# Triple coalescence and the logarithmic Fock term

**Problem.** Two electrons in a singlet S state move around a fixed point nucleus of charge $Z>0$.

(a) For a trial function with both Kato cusps, find the limit of the local energy as both electrons approach the nucleus. Show that no power series in $r_1$, $r_2$, $r_{12}$ makes this limit independent of the direction of approach.

(b) Show that no second-order term without a logarithm does so, and find the logarithmic term of an eigenfunction.

(c) Find how the results scale with $Z$, and evaluate them along the two-electron series up to $Z$ = 20.

## Premises and conventions

Hartree atomic units are used. The electron positions, measured from the nucleus, are $\mathbf r_1$ and $\mathbf r_2$. We set $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$ and $u=r_{12}=|\mathbf r_{12}|$. A hat marks a unit vector, $\theta$ is the angle between $\mathbf r_1$ and $\mathbf r_2$, and $\mu=\cos\theta$.

The symbols $\nabla$ and $\Delta=\nabla_1^2+\nabla_2^2$ are the gradient and the Laplacian in the six-dimensional space of $(\mathbf r_1,\mathbf r_2)$. A point of that space has the hyperradius $R=(r_1^2+r_2^2)^{1/2}$ and a direction $\Omega$ on the unit sphere $S^5$. Triple coalescence is the limit $R\to0$ at fixed $\Omega$. In these coordinates

$$\Delta=\frac{\partial^2}{\partial R^2}+\frac5R\frac{\partial}{\partial R}-\frac{\Lambda^2}{R^2},\tag{1}$$

where $-\Lambda^2$ is the Laplace–Beltrami operator of $S^5$. Angle brackets denote the uniform average over $S^5$, with $\langle1\rangle=1$.

**P1 (Hamiltonian).** The Hamiltonian is nonrelativistic:

$$H=-\tfrac12\Delta+V,\qquad V=-\frac Z{r_1}-\frac Z{r_2}+\frac1u .\tag{2}$$

**P2 (state).** The spatial wavefunction $\Psi$ is real and invariant under joint rotation and under exchange of the electrons. It is therefore a function of $r_1,r_2,u$, symmetric in $r_1$ and $r_2$. It is continuous and nonzero at $R=0$, where we scale it to 1. Then $U=\ln\Psi$ is defined near that point and vanishes there.

**P3 (trial functions in part a).** $\Psi$ is a power series in $r_1,r_2,u$ that converges near the origin, and hence so is $U$. This covers a Slater–Jastrow function $\phi(r_1)\phi(r_2)e^{J}$ whose orbital $\phi$ and Jastrow exponent $J$ are such series.

**P4 (expansion in part b).** With a fixed length $\ell$, a finite integer $m\ge0$ and $L=\ln(R^2/\ell^2)$,

$$U=-Z(r_1+r_2)+\frac u2+R^2\sum_{p=0}^{m}L^p f_p(\Omega)+\rho .\tag{3}$$

The linear terms are those derived in Step 2. Each $f_p$ has the symmetries of P2 and is continuously differentiable on $S^5$, with $\Lambda^2f_p$ bounded. The remainder obeys $\rho=o(R^2)$, $|\nabla\rho|=o(R)$ and $\Delta\rho\to0$, uniformly in $\Omega$.

## Part (a): the local energy at triple coalescence

### Step 1. The local energy in terms of the three distances

Since $\Delta e^U=(\Delta U+|\nabla U|^2)e^U$, the local energy is

$$E_L=\frac{H\Psi}{\Psi}=-\tfrac12\Delta U-\tfrac12|\nabla U|^2+V .\tag{4}$$

Let $\partial_1,\partial_2,\partial_u$ be the partial derivatives with respect to $r_1,r_2,u$. From $\nabla_1u=\hat{\mathbf r}_{12}=-\nabla_2u$, the chain rule gives

$$\nabla_1U=\hat{\mathbf r}_1\,\partial_1U+\hat{\mathbf r}_{12}\,\partial_uU,\qquad \nabla_2U=\hat{\mathbf r}_2\,\partial_2U-\hat{\mathbf r}_{12}\,\partial_uU .$$

Take the divergences, using $\nabla_i\cdot\hat{\mathbf r}_i=2/r_i$ and $\nabla_1\cdot\hat{\mathbf r}_{12}=-\nabla_2\cdot\hat{\mathbf r}_{12}=2/u$:

$$\begin{aligned}\Delta U={}&\sum_{i=1}^2\Big(\partial_i^2+\frac2{r_i}\partial_i\Big)U+2\Big(\partial_u^2+\frac2u\partial_u\Big)U\\&+2(\hat{\mathbf r}_1\cdot\hat{\mathbf r}_{12})\,\partial_1\partial_uU-2(\hat{\mathbf r}_2\cdot\hat{\mathbf r}_{12})\,\partial_2\partial_uU .\end{aligned}\tag{5}$$

### Step 2. The cusp conditions fix the linear terms and restrict the quadratic ones

Under P3 the first and second partial derivatives of $U$ are bounded near the origin. The terms of (4) that can diverge are therefore

$$-\frac{\partial_1U+Z}{r_1}-\frac{\partial_2U+Z}{r_2}-\frac{2\,\partial_uU-1}{u}.$$

For $E_L$ to stay finite, each numerator must vanish where its denominator does:

$$\partial_1U\big|_{r_1=0,\;u=r_2}=-Z,\qquad \partial_uU\big|_{u=0,\;r_1=r_2}=\tfrac12 .\tag{6}$$

The condition at $r_2=0$ follows by exchange. These are Kato's electron–nucleus and singlet electron–electron cusp conditions.

Through second degree, the general symmetric series is

$$U=a_1(r_1+r_2)+a_2u+c_1(r_1^2+r_2^2)+c_2r_1r_2+c_3(r_1+r_2)u+c_4u^2+\dots$$

Inserting it in (6) gives

$$a_1+(c_2+c_3)r_2+\dots=-Z,\qquad a_2+2c_3r_1+\dots=\tfrac12 .$$

These equations hold for all small $r_2$ and $r_1$, so they hold degree by degree. Thus $a_1=-Z$, $a_2=\tfrac12$ and $c_2=c_3=0$. The linear part of $U$ is

$$U^{(1)}=-Z(r_1+r_2)+\frac u2 ,\tag{7}$$

and $c_1$ and $c_4$ remain free.

### Step 3. The cross term of the two cusps

Equation (5) gives $-\tfrac12\Delta U^{(1)}=Z/r_1+Z/r_2-1/u$, which cancels the potential in (4). The gradients are

$$\nabla_1U^{(1)}=-Z\hat{\mathbf r}_1+\tfrac12\hat{\mathbf r}_{12},\qquad \nabla_2U^{(1)}=-Z\hat{\mathbf r}_2-\tfrac12\hat{\mathbf r}_{12}.$$

The sum of their squares is $|\nabla U^{(1)}|^2=2Z^2+\tfrac12-Zg$, where

$$g=\hat{\mathbf r}_{12}\cdot(\hat{\mathbf r}_1-\hat{\mathbf r}_2)=\frac{(r_1+r_2)(1-\mu)}{u}.\tag{8}$$

The second form follows from $\hat{\mathbf r}_{12}\cdot\hat{\mathbf r}_1=(r_1-r_2\mu)/u$ and $\hat{\mathbf r}_{12}\cdot\hat{\mathbf r}_2=(r_1\mu-r_2)/u$.

Now write $U=U^{(1)}+W$. For any $W$, equation (4) becomes

$$E_L=-Z^2-\frac14+\frac{Zg}{2}-\frac12\Delta W-\nabla U^{(1)}\cdot\nabla W-\frac12|\nabla W|^2 .\tag{9}$$

The function $g$ is unchanged when both position vectors are scaled by a common positive factor, so it depends on $\Omega$ and not on $R$. By (8), $0\le g\le|\hat{\mathbf r}_1-\hat{\mathbf r}_2|\le2$. Both bounds are reached. At $\theta=0$ with $r_1\ne r_2$ we have $g=0$. At $\theta=\pi$ we have $u=r_1+r_2$ and $g=2$.

### Step 4. No power series removes the direction dependence

By Step 2, $W=c_1R^2+c_4u^2+W_3$, where $W_3$ collects the terms of degree three and higher. Equation (5) gives $\Delta R^2=\Delta u^2=12$. Also $|\nabla W|=O(R)$ and $\nabla U^{(1)}$ is bounded, so the last two terms of (9) are $O(R)$.

It remains to bound $\Delta W_3$. The second partial derivatives of $W_3$ are $O(R)$. By (6), $\partial_1W_3$ vanishes at the point $(0,r_2,r_2)$ of the three variables. The point $(r_1,r_2,u)$ differs from it by $r_1$ in the first variable and, by the triangle inequality, by $|u-r_2|\le r_1$ in the third. The mean value theorem then gives $\partial_1W_3/r_1=O(R)$, and exchange gives the same bound for $\partial_2W_3/r_2$.

In the same way $\partial_uW_3$ vanishes at $(r_1,r_1,0)$, and $|r_1-r_2|\le u$ gives $\partial_uW_3/u=O(R)$. Every term of (5) is thus $O(R)$ for $W_3$, and (9) becomes

$$\boxed{E_L=-Z^2-\frac14-6(c_1+c_4)+\frac Z2\,\hat{\mathbf r}_{12}\cdot(\hat{\mathbf r}_1-\hat{\mathbf r}_2)+O(R)}\tag{10}$$

Write $E_0(\Omega)$ for the limit of $E_L$ as $R\to0$. It is finite, and as the direction varies it covers an interval of width $Z$. The free coefficients shift this interval without changing its width.

A series that violates (6) has an unbounded local energy, and a series that obeys (6) has the direction-dependent limit (10). An eigenfunction has a constant local energy. Hence no power series in $r_1,r_2,u$ that is nonzero at the origin is an eigenfunction of $H$.

## Part (b): the logarithmic term

### Step 5. The zero mode of the angular operator

For a term homogeneous of second degree, (1) gives

$$\Delta\big(R^2f\big)=(12-\Lambda^2)f .$$

We use the theorem on spherical harmonics for $S^5$. The operator $\Lambda^2$ is self-adjoint, with eigenvalues $K(K+4)$ for $K=0,1,2,\dots$ Its eigenfunctions form a complete set and are the restrictions to the sphere of the homogeneous harmonic polynomials of degree $K$. The operator $12-\Lambda^2$ therefore annihilates the harmonics with $K=2$ and no others.

A rotation-invariant quadratic polynomial is a combination of $r_1^2$, $r_2^2$ and $\mathbf r_1\cdot\mathbf r_2$. The harmonic ones are spanned by $r_1^2-r_2^2$ and $\mathbf r_1\cdot\mathbf r_2$. The first is odd under exchange and is excluded by P2. One zero mode remains:

$$Y=\frac{\mathbf r_1\cdot\mathbf r_2}{R^2},\qquad(12-\Lambda^2)Y=0 .$$

Self-adjointness then gives, for every $f$ with the regularity stated in P4,

$$\big\langle Y\,(12-\Lambda^2)f\big\rangle=\big\langle f\,(12-\Lambda^2)Y\big\rangle=0 .\tag{11}$$

A term $R^2f$ thus cannot change the component of $E_0$ along $Y$. We next compute that component for $g$.

### Step 6. The angular averages

Let $r_>=R\cos\chi$ and $r_<=R\sin\chi$ be the larger and the smaller of $r_1$ and $r_2$, and put $t=r_</r_>=\tan\chi$, with $0\le\chi\le\pi/4$. For rotation-invariant functions the volume element is proportional to $r_1^2r_2^2\,dr_1\,dr_2\,d\mu$, that is, to $R^5\sin^2\chi\cos^2\chi\,dR\,d\chi\,d\mu$. The integral of $\sin^2\chi\cos^2\chi$ over this range of $\chi$ is $\pi/32$. For a function $F$ with the symmetries of P2, therefore,

$$\langle F\rangle=\frac{32}{\pi}\int_0^{\pi/4}\sin^2\chi\cos^2\chi\;\overline F\,d\chi,\qquad \overline F=\frac12\int_{-1}^1F\,d\mu .\tag{12}$$

Since $Y=\mu\sin\chi\cos\chi$, with $\overline\mu=0$ and $\overline{\mu^2}=\tfrac13$,

$$\langle Y\rangle=0,\qquad\langle Y^2\rangle=\frac{32}{3\pi}\int_0^{\pi/4}\frac{\sin^42\chi}{16}\,d\chi=\frac1{16}.\tag{13}$$

For the averages that contain $g$, use the Legendre expansion, valid for $t<1$:

$$\frac1u=\frac1{r_>}\sum_{l=0}^\infty t^lP_l(\mu),\qquad\overline{P_l/u}=\frac{t^l}{(2l+1)\,r_>}.$$

The second relation follows from the orthogonality of the Legendre polynomials. With $\mu(1-\mu)=-\tfrac13P_0+P_1-\tfrac23P_2$ and $r_1+r_2=r_>(1+t)$, equation (8) gives

$$\overline{g\mu}=(1+t)\Big(-\frac13+\frac t3-\frac{2t^2}{15}\Big)=\frac{-5+3t^2-2t^3}{15}.$$

Insert this in (12):

$$\langle gY\rangle=\frac{32}{15\pi}\,(-5I_3+3I_5-2I_6),\qquad I_n=\int_0^{\pi/4}\sin^n\chi\,\cos^{6-n}\chi\,d\chi .$$

The substitution $v=\sin^2\chi$ gives

$$I_3=\frac12\int_0^{1/2}v(1-v)\,dv=\frac1{24},\qquad I_5=\frac12\int_0^{1/2}v^2\,dv=\frac1{48}.$$

The identity $32\sin^6\chi=10-15\cos2\chi+6\cos4\chi-\cos6\chi$ gives

$$I_6=\frac{5\pi}{64}-\frac{11}{48}.$$

Hence $-5I_3+3I_5-2I_6=\tfrac5{16}-\tfrac{5\pi}{32}=-\tfrac5{32}(\pi-2)$, and

$$\langle gY\rangle=-\kappa,\qquad\kappa\equiv\frac{\pi-2}{3\pi}.\tag{14}$$

The same method with $1-\mu=P_0-P_1$ gives $\overline g=(1+t)(1-t/3)=1+\tfrac23t-\tfrac13t^2$. Integrating the three terms in turn,

$$\langle g\rangle=\frac{32}{\pi}\Big[\frac{\pi}{32}+\frac23\cdot\frac1{16}-\frac13\Big(\frac{3\pi}{32}-\frac14\Big)\Big]=\frac4\pi .\tag{15}$$

### Step 7. No second-order term without a logarithm suffices

Take $m=0$ in (3), with any admissible $f_0$, polynomial in origin or not. As $R\to0$, equation (9) gives

$$E_0=-Z^2-\frac14+\frac{Zg}{2}-\frac12(12-\Lambda^2)f_0 .\tag{16}$$

Multiply by $Y$ and average. The constants drop out by (13), the last term drops out by (11), and (14) leaves

$$\langle YE_0\rangle=-\frac{Z\kappa}2\ne0 .$$

A constant $E_0$ would give zero, so $E_0$ depends on the direction for every choice of $f_0$.

Measure this dependence by the standard deviation $\sigma$ over the sphere, defined by $\sigma^2=\langle E_0^2\rangle-\langle E_0\rangle^2$. The Cauchy–Schwarz inequality, applied to $Y$ and $E_0-\langle E_0\rangle$, gives

$$\sigma\ge\frac{|\langle YE_0\rangle|}{\langle Y^2\rangle^{1/2}}=2\kappa Z\equiv\sigma_{\min}.\tag{17}$$

### Step 8. The logarithm and its coefficient

Let $\Psi$ now be an eigenfunction of the form (3), so that $E_L=E$. Step 7 requires $m\ge1$. Because $|\nabla W|=O(R|L|^m)$ tends to zero, equation (9) requires

$$\lim_{R\to0}\Delta W=q(\Omega),\qquad q\equiv Zg-2\Big(E+Z^2+\frac14\Big).$$

From (1) and $dL/dR=2/R$,

$$\Delta\big(R^2L^pf\big)=L^p(12-\Lambda^2)f+16p\,L^{p-1}f+4p(p-1)L^{p-2}f .\tag{18}$$

Apart from $\Delta\rho$, which tends to zero, $\Delta W$ is thus a polynomial in $L$. It has a finite limit as $L\to-\infty$, so the coefficient of every positive power of $L$ vanishes. The power $L^m$ gives $(12-\Lambda^2)f_m=0$, and by Step 5 $f_m$ is a multiple of $Y$.

If $m\ge2$, the power $L^{m-1}$ gives

$$(12-\Lambda^2)f_{m-1}+16m\,f_m=0 .$$

Projecting on $Y$ and using (11) gives $\langle Yf_m\rangle=0$, so $f_m=0$. Repeating the argument removes every power above the first. Therefore $m=1$ and $f_1=CY$, with a constant $C$.

The terms free of $L$ now give

$$(12-\Lambda^2)f_0+16\,CY=q .\tag{19}$$

Project once more on $Y$. By (11), (13) and (14),

$$16\,C\langle Y^2\rangle=Z\langle gY\rangle,\qquad\text{so}\qquad C=-\kappa Z .\tag{20}$$

The energy has dropped out because $\langle Y\rangle=0$. All eigenfunctions that satisfy P2 and P4 therefore share this coefficient.

This value of $C$ also makes (19) solvable. Let $q_K$ be the projection of $q$ on the harmonics of degree $K$. By symmetry $q_2$ is a multiple of $Y$, and (20) states that $q_2=16\,CY$. Equation (19) is then solved by

$$f_0=AY+\sum_{K\ne2}\frac{q_K}{12-K(K+4)} .\tag{21}$$

The sum converges in the mean square, since $q$ is bounded and each denominator has magnitude at least 7. The elliptic regularity theorem for a bounded source makes $f_0$ continuously differentiable, as P4 requires. Equation (19) leaves the constant $A$ undetermined. A change of $\ell$ adds a constant to $L$, which is absorbed in $A$ and leaves $C$ unchanged.

Finally, $R^2Lf_1=C\,(\mathbf r_1\cdot\mathbf r_2)\ln(R^2/\ell^2)$. On exponentiating (3), the square of $U^{(1)}$ is $O(R^2)$, and the product of $U^{(1)}$ with the logarithmic term is $O(R^3|L|)$. With $\ell$ equal to one bohr,

$$\boxed{\Psi=1-Z(r_1+r_2)+\frac{r_{12}}2-Z\,\frac{\pi-2}{3\pi}\,(\mathbf r_1\cdot\mathbf r_2)\ln(r_1^2+r_2^2)+O(R^2)}\tag{22}$$

The logarithmic term is the Fock term. The result holds as $R\to0$ under P1, P2 and P4.

### Step 9. The share of the direction dependence that the logarithm removes

For any power series with both cusps, (10) and (15) give the standard deviation

$$\sigma_{\rm ser}=\frac Z2\Big(\langle g^2\rangle-\frac{16}{\pi^2}\Big)^{1/2}.\tag{23}$$

To obtain $\langle g^2\rangle$, put $x=1-\mu$ and $d=(1-t)^2/(2t)$, so that $u^2=2t\,r_>^2(x+d)$. Then

$$\overline{g^2}=\frac{(1+t)^2}{4t}\int_0^2\frac{x^2\,dx}{x+d}=\frac{(1+t)^2}{4t}\Big[2-2d+d^2\ln\Big(1+\frac2d\Big)\Big],\tag{24}$$

and (12) reduces $\langle g^2\rangle$ to a single quadrature.

Now add the Fock term to the exponent of such a trial function. The term is smooth for $R>0$, so it leaves both cusps intact. By (18) its Laplacian is $16\,CY$, and (9) gives

$$E_0=\text{const}+\frac{Zg}{2}+8\kappa Z\,Y .$$

With (13) and (14), the variance of this function is

$$\sigma_{\log}^2=\sigma_{\rm ser}^2-8\kappa^2Z^2+4\kappa^2Z^2=\sigma_{\rm ser}^2-\sigma_{\min}^2 .\tag{25}$$

This variance is not zero: at $\theta=0$ the function $g$ vanishes, while $Y=t/(1+t^2)$ still varies with $t$.

Conversely, keep $f_0$ from (21) and omit the logarithm. Equations (16) and (19) then give $E_0=E+8\,CY$, whose standard deviation is $2\kappa Z$, so the bound (17) is attained. The logarithm cancels the $K=2$ component of $Zg/2$, and $f_0$ cancels its other nonconstant components. A constant limit requires both.

Compared with the best second-order term without a logarithm, the Fock term alone brings the limiting local energy much closer to the constant of an eigenfunction. The figure shows $(E_0-\langle E_0\rangle)/Z$, which does not depend on $Z$, against $\theta$ at $r_1=r_2$, where $g=2\sin(\theta/2)$ and $Y=\tfrac12\cos\theta$. Along this cut $E_0$ spans a range $Z$ for a power series with both cusps, still 0.97$\,Z$ with the best $f_0$ and no logarithm, and only 0.26$\,Z$ for the series with the Fock term added.

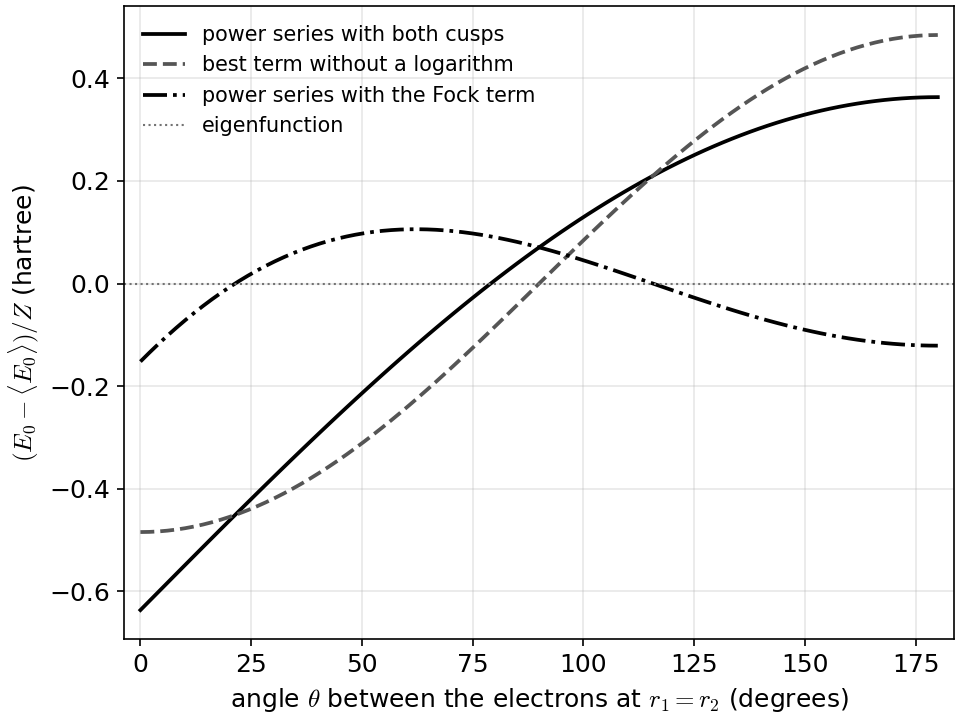

## Part (c): the two-electron series

### Step 10. Scaling with the nuclear charge

Introduce $\mathbf s_i=Z\mathbf r_i$, $s_{12}=Zu$ and $S=ZR$. The Hamiltonian (2) becomes

$$\frac H{Z^2}=-\frac12\Delta_s-\frac1{s_1}-\frac1{s_2}+\frac1Z\,\frac1{s_{12}} .$$

The energy scale is $Z^2$, and the repulsion has the strength $1/Z$. Choose $\ell=1/Z$. Then (3) and (20) give, as $S\to0$ at fixed $Z$,

$$\ln\Psi=-(s_1+s_2)+\frac1Z\Big[\frac{s_{12}}2-\kappa\,(\mathbf s_1\cdot\mathbf s_2)\ln S^2\Big]+O(S^2).\tag{26}$$

The coefficient $C$ grows in magnitude in proportion to $Z$, but in scaled coordinates the Fock term is of first order in $1/Z$, like the electron–electron cusp term. The width of the interval in (10) and the three standard deviations are proportional to $Z$. Relative to the energy scale $Z^2$, each falls as $1/Z$.

### Step 11. Numerical illustration

Take the model Slater–Jastrow function

$$\Psi=\exp\Big[-Z(r_1+r_2)+\frac{u}{2(1+bu)}\Big],$$

with an assumed parameter $b$ = 0.5 bohr⁻¹ for every $Z$. It obeys (6). Equations (4) and (5) give

$$E_L=-Z^2+\frac{b}{(1+bu)^3}+\frac{b(2+bu)}{(1+bu)^2}-\frac1{4(1+bu)^4}+\frac{Zg}{2(1+bu)^2}.$$

As $R\to0$ this tends to $E_0=-Z^2-\tfrac14+3b+Zg/2$, which agrees with (10) for $c_1=0$ and $c_4=-b/2$.

Equation (14) gives $\kappa$ = 0.1211, and the quadrature of (24) gives $\langle g^2\rangle$ = 1.8852. From (23), (17) and (25), in hartree,

- $\sigma_{\rm ser}/Z$ = 0.2569 for a power series with both cusps;
- $\sigma_{\min}/Z$ = 0.2423 for the best second-order term without a logarithm;
- $\sigma_{\log}/Z$ = 0.0856 for a power series with both cusps and the Fock term added.

In the table, energies are in hartree and $C$ is in bohr⁻². The two columns of $E_0$ belong to the model and depend on the assumed $b$. The other results do not depend on $b$.

| Ion | $Z$ | $E_0$ at $\theta=0$ | $E_0$ at $\theta=\pi$ | $C$ | $\sigma_{\rm ser}$ | $\sigma_{\min}$ | $\sigma_{\log}$ |
|---|---|---|---|---|---|---|---|
| H⁻ | 1 | 0.25 | 1.25 | −0.121 | 0.257 | 0.242 | 0.0856 |
| Li⁺ | 3 | -7.75 | -4.75 | −0.363 | 0.771 | 0.727 | 0.257 |
| C⁴⁺ | 6 | -34.75 | -28.75 | −0.727 | 1.54 | 1.45 | 0.514 |
| Si¹²⁺ | 14 | -194.75 | -180.75 | −1.70 | 3.60 | 3.39 | 1.20 |
| Ca¹⁸⁺ | 20 | -398.75 | -378.75 | −2.42 | 5.14 | 4.85 | 1.71 |

From Li⁺ to Ca¹⁸⁺ the gap between the two limits grows from 3 to 20 hartree, while $\sigma_{\rm ser}/Z^2$ falls from 0.0856 to 0.0128. For every $Z$, the fraction $\sigma_{\min}^2/\sigma_{\rm ser}^2$ = 88.9 % of the angular variance of the limiting local energy lies in the $K=2$ component, which no term $R^2f(\Omega)$ can change and which the Fock term cancels.